\section*{Question: how does phonon squeezing by an impulsive second-order Raman kick scale, and when does it beat zero-point motion?}

I am modelling an acoustic branch of a semiconductor crystal. A short laser pulse, to which the crystal is transparent, acts on pairs of phonons with opposite wavevectors. For one real, mass-normalised normal coordinate $Q$ I replace $\Omega^2$ by $\Omega^2-\lambda\,\delta(t)$. The mean $\langle Q\rangle$ stays zero while the variance oscillates at $2\Omega$. To first order in $\lambda$, a mode with thermal occupation $n$ should dip below its zero-point variance if $(2n+1)(1-|\lambda|/\Omega)<1$.

What replaces this condition for a kick of any strength? How do the answers scale with temperature, fluence, pulse length and position on the branch, and where are the crossovers?

\section*{Answer}

The condition becomes
\begin{equation}
\frac{|\lambda|}{\Omega}>\frac{2n}{\sqrt{2n+1}}=\frac{2}{\sqrt{e^{2\hbar\Omega/k_BT}-1}} .
\end{equation}
It agrees with the first-order condition for $n\ll1$ and is stricter by a factor $\sqrt{2n+1}$ at any $n$. The premises are a harmonic, undamped mode, a thermal state before the pulse, and a coupling quadratic in $Q$.

\subsection*{1. The dimensionless groups}

The mode has the Hamiltonian $H=\tfrac12P^2+\tfrac12[\Omega^2-\lambda\delta(t)]Q^2$, so $\lambda$ has the dimension of a frequency. With a pulse duration $\tau$ and a temperature $T$ the independent groups are
\begin{equation}
\kappa=\frac{\lambda}{\Omega},\qquad x=\frac{\hbar\Omega}{k_BT},\qquad s=\Omega\tau,\qquad \theta=\Omega t .
\end{equation}
The variance in units of its zero-point value $\hbar/2\Omega$ is a function of these four. The temperature enters as a prefactor: the evolution is linear in $(Q,P/\Omega)$, and the thermal covariance of this pair is isotropic, with both variances equal to $(2n+1)\hbar/2\Omega$, zero symmetrised correlation, and $2n+1=\coth(x/2)$.

\subsection*{2. Kick strength: weak and strong}

Take $s\to0$ first. Integrating $\ddot Q=-\Omega^2Q+\lambda\delta(t)Q$ across $t=0$ leaves $Q$ unchanged and adds $\lambda Q$ to $P$. Afterwards
\begin{equation}
Q(t)=Q_0(\cos\theta+\kappa\sin\theta)+\frac{P_0}{\Omega}\sin\theta ,
\end{equation}
where $Q_0,P_0$ are the operators just before the kick. Hence $\langle Q\rangle=0$, and
\begin{equation}
\frac{\langle Q^2\rangle(t)}{\langle Q^2\rangle_0}=1+\kappa\sin2\theta+\kappa^2\sin^2\theta .
\end{equation}
Writing $\sin^2\theta=(1-\cos2\theta)/2$ turns the right side into a constant $1+\kappa^2/2$ plus a sinusoid of amplitude $|\kappa|\sqrt{1+\kappa^2/4}$. The minimum is therefore
\begin{equation}
v_{\min}=\left(\sqrt{1+\frac{\kappa^2}{4}}-\frac{|\kappa|}{2}\right)^2=e^{-2r},\qquad 2\sinh r=|\kappa| .
\end{equation}
The two regimes, with leading corrections, are
\begin{equation}
v_{\min}\simeq1-|\kappa|+\frac{\kappa^2}{2}\quad(|\kappa|\ll2),\qquad
v_{\min}\simeq\frac1{\kappa^2}-\frac{2}{\kappa^4}\quad(|\kappa|\gg2).
\end{equation}
The crossover at $|\kappa|=2$ is where the two terms under the root are equal.

The sign of $\lambda$ sets the timing and leaves the depth unchanged. For $\kappa>0$, a momentary softening, the first minimum falls at $\theta=3\pi/4+\tfrac12\arctan(\kappa/2)$. For $\kappa<0$ it falls at $\theta=\pi/4-\tfrac12\arctan(|\kappa|/2)$.

\subsection*{3. Temperature: cold and hot}

The variance dips below zero-point if $(2n+1)e^{-2r}<1$, that is, if $e^r>\sqrt{2n+1}$. Since $|\kappa|=e^r-e^{-r}$ grows with $r$, the threshold is
\begin{equation}
\kappa_c=\sqrt{2n+1}-\frac1{\sqrt{2n+1}}=\frac{2n}{\sqrt{2n+1}} .
\end{equation}
Squaring, and using $\coth(x/2)+\tanh(x/2)=2\coth x$, gives
\begin{equation}
\kappa_c^2=2(\coth x-1)=\frac{4}{e^{2x}-1}.
\end{equation}
So $\kappa_c$ is twice the square root of the Bose occupation evaluated at $2\Omega$. Its limits are
\begin{equation}
\kappa_c\simeq2e^{-x}\left(1+\tfrac12e^{-2x}\right)\ (x\gg1),\qquad
\kappa_c\simeq\sqrt{\frac2x}\left(1-\frac x2\right)\ (x\ll1).
\end{equation}
The first-order condition gives the threshold $2n/(2n+1)=2/(e^x+1)$ instead. This tends to 1 in a hot crystal, whereas $\kappa_c$ grows as $\sqrt T$.

Replacing the first-order threshold by $\kappa_c$ matters little in a cold crystal and much in a hot one, as a plot of both against $k_BT/\hbar\Omega=1/x$ shows for a delta kick. The two curves merge at low temperature. On heating, $\kappa_c$ crosses the border $|\kappa|=2$ between weak and strong kicks, while the first-order threshold levels off below it.

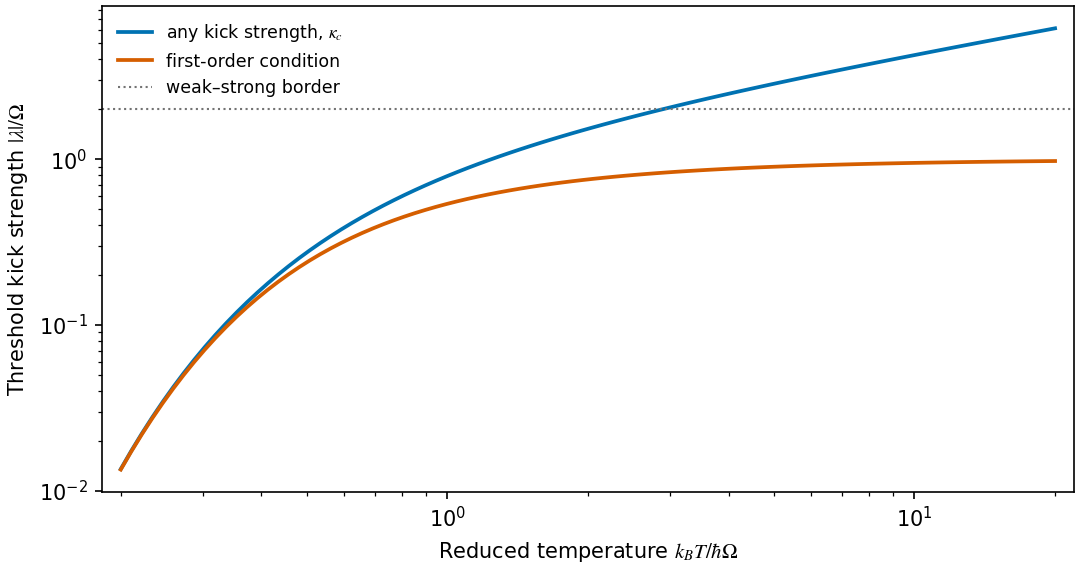

Solving for the temperature below which a given kick succeeds,
\begin{equation}
k_BT_c=\frac{2\hbar\Omega}{\ln(1+4/\kappa^2)} .
\end{equation}
With $L=\ln(2/|\kappa|)$ the regimes are
\begin{equation}
\frac{k_BT_c}{\hbar\Omega}\simeq\frac1L\left(1-\frac{\kappa^2}{8L}\right)\ (|\kappa|\ll2),\qquad
\frac{k_BT_c}{\hbar\Omega}\simeq\frac{\kappa^2}{2}+1\ (|\kappa|\gg2).
\end{equation}
A weak kick thus buys temperature logarithmically, a strong one quadratically. At the border $|\kappa|=2$ the threshold temperature is $k_BT_c=2\hbar\Omega/\ln2$.

\subsection*{4. Pulse duration: short and long}

Spread the same $\lambda$ over a rectangular pulse, so that the frequency is $\omega$ with $\omega^2=\Omega^2-\lambda/\tau$ for a time $\tau$. Set $a=\omega\tau$, so $a^2=s^2-\kappa s$. In the variables $(Q,P/\Omega)$ the pulse acts as
\begin{equation}
M=\begin{pmatrix}\cos a&(\Omega/\omega)\sin a\\-(\omega/\Omega)\sin a&\cos a\end{pmatrix}.
\end{equation}
The matrix $MM^T$ has unit determinant and eigenvalues $e^{\pm2r}$, and free evolution afterwards rotates its narrow axis onto $Q$. Therefore $4\sinh^2r={\rm tr}(MM^T)-2=(\Omega/\omega-\omega/\Omega)^2\sin^2a$. Inserting $\Omega^2-\omega^2=\lambda/\tau$,
\begin{equation}
2\sinh r=\kappa_{\rm eff}=|\kappa|\left|\frac{\sin a}{a}\right| .
\end{equation}
For minima reached after the pulse, the depth and threshold formulas of sections 2 and 3 hold with $|\kappa|$ replaced by $\kappa_{\rm eff}$. For a short pulse
\begin{equation}
\kappa_{\rm eff}\simeq|\kappa|\left(1-\frac{s^2-\kappa s}{6}\right),
\end{equation}
so the delta kick requires both $\Omega\tau$ and $|\lambda|\tau$ to be small. Two cases of the formula for $\kappa_{\rm eff}$ show the effect of a finite duration:

\begin{itemize}
\item \emph{Weak kick, long pulse.} To first order in $\kappa$, $\kappa_{\rm eff}=|\kappa\sin s/s|$. The squeezing first vanishes at $s=\pi$, when the pulse lasts half a phonon period, and its envelope then falls as $1/s$.
\item \emph{Strong softening.} For $0<s<\kappa$ the restoring force is reversed during the pulse, $a$ is imaginary, and $\sin a/a$ becomes $\sinh|a|/|a|>1$. The pulse then squeezes more than the delta kick with the same $\lambda$. At $s=\kappa$ the two agree.
\end{itemize}

The long-pulse tail depends on the edges. To first order each time slice of a normalised profile $f(t')$ contributes $\kappa f(t')\sin2\Omega(t-t')\,dt'$ to the relative variance. A Gaussian of standard deviation $\sigma$ gives
\begin{equation}
\kappa_{\rm eff}=|\kappa|\,e^{-2\Omega^2\sigma^2} .
\end{equation}
With $\sigma=\tau/\sqrt{12}$, the standard deviation of the rectangle, this has the same leading correction $1-s^2/6$. At $s=\pi$, however, the Gaussian keeps a fraction 0.193 of the kick where the rectangle keeps none.

\subsection*{5. Along the acoustic branch}

The dependence of $\lambda$ on wavevector needs a model of the coupling. Take a periodic chain of atoms with mass $M_a$, spacing $d$ and nearest-neighbour spring constant $K$, in a spatially uniform optical field $E(t)$. A bond stretched by $\delta$ has energy $-\tfrac12\alpha(\delta)E^2$, with
\begin{equation}
\alpha(\delta)=\varepsilon_0\left(v_0+v_1\delta+\tfrac12b\delta^2\right),
\end{equation}
where $b$ is a length and local-field factors are absorbed in the coefficients. The sum of all $\delta$ around the ring vanishes, so the linear term drops out. The quadratic term changes the springs to $K-\tfrac12\varepsilon_0bE^2(t)$. For fluence $F=n_r\varepsilon_0c\int E^2dt$ inside a medium of refractive index $n_r$, without dispersion, a short pulse gives
\begin{equation}
K(t)=K\left[1-t_K\delta(t)\right],\qquad t_K=\frac{bF}{2n_rcK} .
\end{equation}
Every squared frequency is proportional to $K$. With $y=|\sin(qd/2)|$ and $\Omega_m=2\sqrt{K/M_a}$,
\begin{equation}
\Omega=\Omega_my,\qquad \lambda=\Omega^2t_K,\qquad \kappa=\Omega t_K=\kappa_my,\qquad
\kappa_m=\frac{2bF}{n_rcM_a\Omega_m} .
\end{equation}
Long waves lose twice: their kick $\kappa$ shrinks in proportion to $\Omega$, and their thermal occupation grows. For $b>0$ there is then one critical frequency $\Omega_c$ above which modes dip below zero-point. With $z=\hbar\Omega_c/k_BT$ the threshold condition becomes
\begin{equation}
z^2\left(e^{2z}-1\right)=4\rho^2,\qquad \rho=\frac{\hbar}{k_BT\,t_K} .
\end{equation}
The top frequency $\Omega_m$ has dropped out; it decides whether $\Omega_c$ lies on the branch. The regimes are
\begin{equation}
z\simeq z_0+\frac{z_0e^{-2z_0}}{2(1+z_0)},\quad z_0=W(2\rho)\qquad(\rho\gg\tfrac14\ln2),
\end{equation}
\begin{equation}
z\simeq z_1\left(1-\frac{z_1}{3}\right),\quad z_1=(2\rho^2)^{1/3}\qquad(\rho\ll\tfrac14\ln2),
\end{equation}
where $W$ is the Lambert function, defined by $We^W=2\rho$. The crossover $\rho=\tfrac14\ln2$ is the point where the critical mode has $\kappa=2$.

\subsection*{6. Numbers for a model semiconductor}

The following parameters are assumed and define a model crystal: $M_a=$ 70 amu, $\Omega_m/2\pi=$ 2 THz, $b=$ 10 nm and $n_r=$ 3.5. Let the internal fluence be 10 J/m$^2$ and the temperature 5 K. In the delta-kick limit:

\begin{itemize}
\item The kick time is $t_K=$ 0.0104 fs, and at the top of the branch $\kappa_m$ is 130 parts per million.
\item The energy scale $\hbar\Omega_m/k_B$ is 96.0 K, and the highest temperature at which any mode of the branch dips below zero-point is $T_c(\Omega_m)=$ 9.96 K.
\item At 5 K the top mode reaches a variance 130 parts per million below zero-point.
\item At that temperature $\Omega_c/2\pi=$ 1.07 THz. The successful modes lie beyond a fraction 0.359 of the way from the zone centre to the zone boundary.
\end{itemize}

Varying the fluence by factors of ten shows the logarithm at work:

\begin{center}
\begin{tabular}{cccc}
$F$ (J/m$^2$) & $10^6\kappa_m$ & $T_c(\Omega_m)$ (K) & $\Omega_c/\Omega_m$ at 5 K\\
\hline
1.00 & 13.0 & 8.04 & 0.645\\
10 & 130 & 9.96 & 0.535\\
100 & 1300 & 13.1 & 0.426
\end{tabular}
\end{center}

At 300 K the top mode would need $\kappa_c=$ 2.11, against 0.841 from the first-order condition. Extrapolating $\kappa_m\propto F$ within the same model, this means a fluence of 16.2 J/cm$^2$.

Finally, let the pulse be rectangular and last 50 fs. At the top of the branch $\Omega_m\tau=$ 0.628, the kick keeps a fraction 0.936 of its strength, and $T_c(\Omega_m)$ moves to 9.89 K. At the original fluence, the first zero of the squeezing for this mode comes at $\tau=$ 250 fs.

\subsection*{7. Which scaling to use}

For a delta kick, compare $|\kappa|$ with 2 to choose between weak and strong squeezing, and with $2/\sqrt{e^{2x}-1}$ to decide whether the variance beats zero-point. For a rectangular pulse, make the same comparisons with $\kappa_{\rm eff}$. Along the chain's acoustic branch, the ratio $\hbar/(k_BT\,t_K)$ fixes the critical frequency in units of $k_BT/\hbar$.